# The two parity towers of a parabolic quantum well

## Problem

An electron of constant effective mass $m$ moves along $x$ in a model semiconductor well with the Hamiltonian

$$H=\frac{p^2}{2m}+\frac12 m\omega^2x^2+\frac{g}{x^2},\qquad p=-i\hbar\frac{d}{dx}.$$

The assumed parameters are $m=0.07\,m_e$ and $\hbar\omega=10$ meV. For the free electron, $\hbar^2/2m_e=38.10$ meV nm². Two cases are considered.

- **Open well:** $g=0$ on the whole line, with wave functions smooth at $x=0$.
- **Half well:** an assumed barrier strength $g=1000$ meV nm² on $x>0$, with wave functions vanishing at $x=0$.

**(a)** Construct an su(1,1) algebra that contains $H$. Derive the energy levels and the matrix elements of $x^2$.

**(b)** Show that the open well has two towers of states, with indices $k=1/4$ and $k=3/4$. For the lowest three states of each, find the energy, the root-mean-square width and the matrix element of $x^2$ to the next state of the tower.

**(c)** A gate changes the frequency of the open well instantaneously to $\omega'=\rho\omega$, with an assumed ratio $\rho=2$. The electron starts in the lowest state of one tower. For each tower, find the probabilities of the lowest three new levels and the mean final energy.

**(d)** For the half well, find $k$, the lowest three energies, $\langle1|x^2|0\rangle$ and the probability of ending in the lowest state after the same change of frequency, starting from the lowest state. Give $k$ for the corresponding three-dimensional radial problem.

## Solution

### (a) Algebra, spectrum and matrix elements

Introduce the length $b=\sqrt{\hbar/m\omega}$, the coordinate $\xi=x/b$ and the pure number $\lambda=2mg/\hbar^2$. Define

$$A=-\frac{d^2}{d\xi^2}+\frac{\lambda}{\xi^2},\qquad B=\xi^2,\qquad S=\xi\frac{d}{d\xi}+\frac12 .$$

With the stated boundary conditions $A$ and $B$ are Hermitian and $S$ is anti-Hermitian. The product rule gives

$$[A,B]=-4S,\qquad [S,A]=-2A,\qquad [S,B]=2B .$$

The combinations

$$K_0=\frac{A+B}{4},\qquad K_\pm=\frac{B-A}{4}\mp\frac S2$$

therefore satisfy $K_+^\dagger=K_-$ and the su(1,1) relations

$$[K_0,K_\pm]=\pm K_\pm,\qquad [K_-,K_+]=2K_0 .$$

Both the Hamiltonian and $x^2$ are linear in these generators:

$$H=2\hbar\omega K_0,\qquad x^2=b^2\,(2K_0+K_++K_-). \tag{1}$$

**Lowest state.** The operator $K_-$ lowers the eigenvalue of $K_0$ by one. Since $H$ is positive for $g\ge0$, repeated lowering ends at a state with $K_-\psi_0=0$ and $K_0\psi_0=k\psi_0$. Adding these equations and using $K_0+K_-=(B+S)/2$ gives a first-order equation:

$$\left(\xi\frac{d}{d\xi}+\xi^2+\frac12\right)\psi_0=2k\,\psi_0,\qquad \psi_0\propto\xi^{s}e^{-\xi^2/2},\qquad s=2k-\frac12 .$$

Applying $K_0$ to this function yields

$$K_0\psi_0=\left[k+\frac{\lambda-s(s-1)}{4\xi^2}\right]\psi_0 .$$

The eigenvalue equation thus requires $s(s-1)=\lambda$, that is,

$$2k=1\pm\sqrt{\tfrac14+\lambda}. \tag{2}$$

**Ladder.** Fix the phases of the normalised states by $K_+|n\rangle=c_n|n+1\rangle$ with $c_n>0$. Then $K_-|n\rangle=c_{n-1}|n-1\rangle$ with $c_{-1}=0$, and $K_0|n\rangle=(n+k)|n\rangle$. The expectation value of $[K_-,K_+]=2K_0$ gives $c_n^2-c_{n-1}^2=2(n+k)$, so

$$c_n^2=\sum_{j=0}^{n}2(j+k)=(n+1)(n+2k).$$

For $k>0$ no $c_n$ vanishes, and the tower is infinite. Equation (1) now gives, for $n=0,1,2,\dots$,

$$E_n=2\hbar\omega\,(n+k), \tag{3}$$

$$\langle n|x^2|n\rangle=2b^2(n+k),\qquad \langle n+1|x^2|n\rangle=b^2\sqrt{(n+1)(n+2k)}. \tag{4}$$

By (1), the matrix elements of $x^2$ vanish between different towers and between states whose $n$ differs by more than one.

### (b) The parity towers

For $\lambda=0$, equation (2) gives $k=1/4$ and $k=3/4$. The lowest states are $e^{-\xi^2/2}$ and $\xi e^{-\xi^2/2}$. Both are smooth and normalisable on the whole line, so both towers occur.

The generators are unchanged under $\xi\to-\xi$, so each tower keeps the parity of its lowest state: $k=1/4$ is even and $k=3/4$ is odd. With $N=2n$ in the even tower and $N=2n+1$ in the odd tower, equation (3) becomes the single series $E=\hbar\omega(N+\tfrac12)$.

The data give

$$\frac{\hbar^2}{2m}=544.3\ \mathrm{meV\,nm^2},\qquad b^2=\frac{2(\hbar^2/2m)}{\hbar\omega}=108.9\ \mathrm{nm^2},$$

so $b=10.4$ nm. The spacing within either tower is $2\hbar\omega=20.0$ meV. Parity makes $\langle x\rangle=0$, so the width is $\sqrt{\langle x^2\rangle}$. Equations (3) and (4) give:

| $k$ | $n$ | $N$ | $E_n$ (meV) | Width (nm) | $\langle n+1\vert x^2\vert n\rangle$ (nm²) |
|---|---|---|---|---|---|
| 1/4 | 0 | 0 | 5.0 | 7.4 | 77.0 |
| 1/4 | 1 | 2 | 25.0 | 16.5 | 188.5 |
| 1/4 | 2 | 4 | 45.0 | 22.1 | 298.1 |
| 3/4 | 0 | 1 | 15.0 | 12.8 | 133.3 |
| 3/4 | 1 | 3 | 35.0 | 19.5 | 243.4 |
| 3/4 | 2 | 5 | 55.0 | 24.5 | 352.7 |

### (c) Sudden change of frequency

An instantaneous change leaves the wave function unchanged, so the probabilities follow from expanding it in the new eigenstates. Neither $\lambda$ nor parity depends on $\omega$, so the expansion stays in the tower with the same $k$.

Primes denote quantities of the new well. From $\xi'=\sqrt\rho\,\xi$ we have $A=\rho A'$, $B=B'/\rho$ and $S=S'$. Insert

$$A'=2K_0'-K_+'-K_-',\qquad B'=2K_0'+K_+'+K_-',\qquad S'=K_-'-K_+'$$

into the definition of $K_-$. The result is the tilted generator

$$K_-=\frac{(1+\rho)^2}{4\rho}\left(K_-'-2tK_0'+t^2K_+'\right),\qquad t=\frac{\rho-1}{\rho+1}.$$

Write the initial state as $|0\rangle=\sum_n u_n|n\rangle'$. The condition $K_-|0\rangle=0$ becomes

$$c_nu_{n+1}-2t(n+k)u_n+t^2c_{n-1}u_{n-1}=0 .$$

Because $c_{-1}=0$, this recurrence fixes every $u_n$ from $u_0$. Its solution is

$$u_{n+1}=t\sqrt{\frac{n+2k}{n+1}}\;u_n ,$$

for then the three terms add to $t\,[(n+2k)-2(n+k)+n]\,u_n=0$. Normalise with the binomial series

$$\sum_{n=0}^\infty\frac{\Gamma(n+2k)}{n!\,\Gamma(2k)}\,z^n=(1-z)^{-2k},\qquad z=t^2<1 .$$

The probabilities $P_n=|u_n|^2$ are

$$P_n=(1-t^2)^{2k}\,\frac{\Gamma(n+2k)}{n!\,\Gamma(2k)}\,t^{2n}. \tag{5}$$

Here $t=0.333$ and $\hbar\omega'=20.0$ meV, and the new levels are $E_n'=2\hbar\omega'(n+k)$:

| $n$ | Even $E_n'$ (meV) | Even $P_n$ | Odd $E_n'$ (meV) | Odd $P_n$ |
|---|---|---|---|---|
| 0 | 10.0 | 0.9428 | 30.0 | 0.8381 |
| 1 | 50.0 | 0.0524 | 70.0 | 0.1397 |
| 2 | 90.0 | 0.0044 | 110.0 | 0.0194 |

Since $P_0=(1-t^2)^{2k}$, the odd value of $P_0$ is the cube of the even value.

Equation (5) depends only on $k$ and $\rho$, and the figure shows $P_0$ and $P_1$ of both towers against $\rho$, with the tabulated case $\rho=2$ marked. The curves are symmetric about $\rho=1$ on the logarithmic axis, because $\rho\to1/\rho$ only reverses the sign of $t$. For every $\rho\ne1$, the electron is less likely to end in the lowest state of its tower when that tower is the odd one, which has the larger $k$.

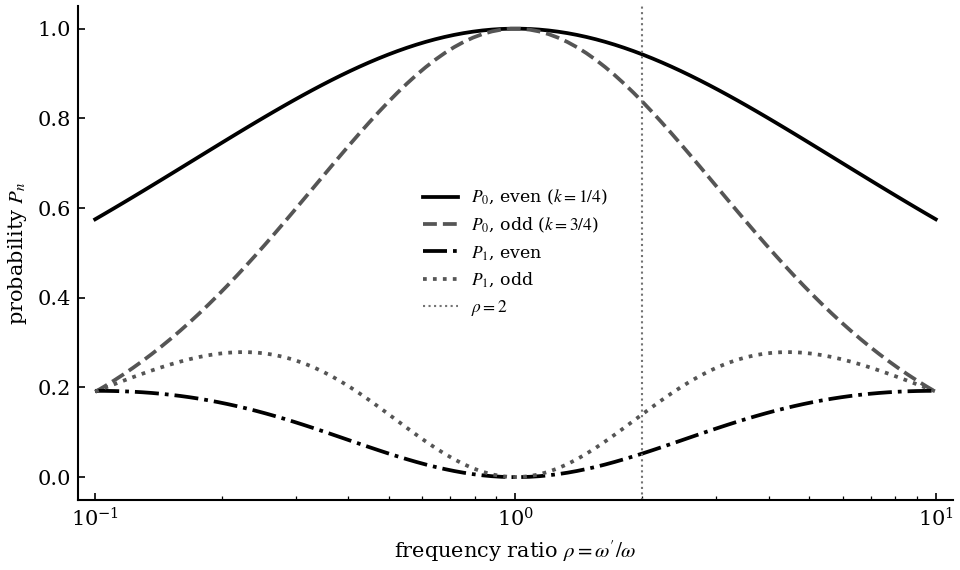

Applying $z\,d/dz$ to the binomial series gives $\langle n\rangle=2kt^2/(1-t^2)$. Hence

$$\langle H'\rangle=2\hbar\omega'\left(k+\langle n\rangle\right)=k\hbar\omega\,(1+\rho^2).$$

The mean final energy is **12.5 meV** in the even tower and **37.5 meV** in the odd tower.

As a check, use $H'=H+\tfrac12(\rho^2-1)m\omega^2x^2$ in the initial state. Equations (3) and (4), with $m\omega^2b^2=\hbar\omega$, give $2k\hbar\omega+(\rho^2-1)k\hbar\omega$, which is the same result.

### (d) The half well and the radial problem

The barrier parameter is $\lambda=g/(\hbar^2/2m)=1.837$. The lower sign in (2) gives $s=-0.945$. This lies below $-1/2$, so $\int\xi^{2s}\,d\xi$ diverges at the origin and that solution is rejected. The upper sign leaves a single tower with

$$k=\tfrac12\left(1+\sqrt{\tfrac14+\lambda}\right)=1.222.$$

Equation (3) gives the energies **24.4, 44.4 and 64.4 meV**. Each lies $2\hbar\omega(k-\tfrac34)=9.45$ meV above the odd level of the open well with the same $n$, so the spacing remains $2\hbar\omega$.

The derivation of (5) holds for this tower as well, because both terms of $A$ scale alike with $\xi$. Equations (4) and (5) give

$$\langle1|x^2|0\rangle=b^2\sqrt{2k}=170\ \mathrm{nm^2},\qquad P_0=(1-t^2)^{2k}=0.750.$$

In three dimensions, take the potential $\tfrac12m\omega^2r^2+g/r^2$ and angular momentum $l$. The reduced radial function $rR(r)$ is an eigenfunction of $H$ with $x\to r$ and $g\to g+\hbar^2l(l+1)/2m$. Choosing the larger exponent $s$ at the origin gives

$$2k=1+\sqrt{\left(l+\tfrac12\right)^2+\frac{2mg}{\hbar^2}},$$

and (3) and (4) hold with $r^2$ in place of $x^2$. For $l=0$ and $g=0$ this index is $k=3/4$, so the s states of the isotropic oscillator have the energies and the matrix elements (4) of the odd tower.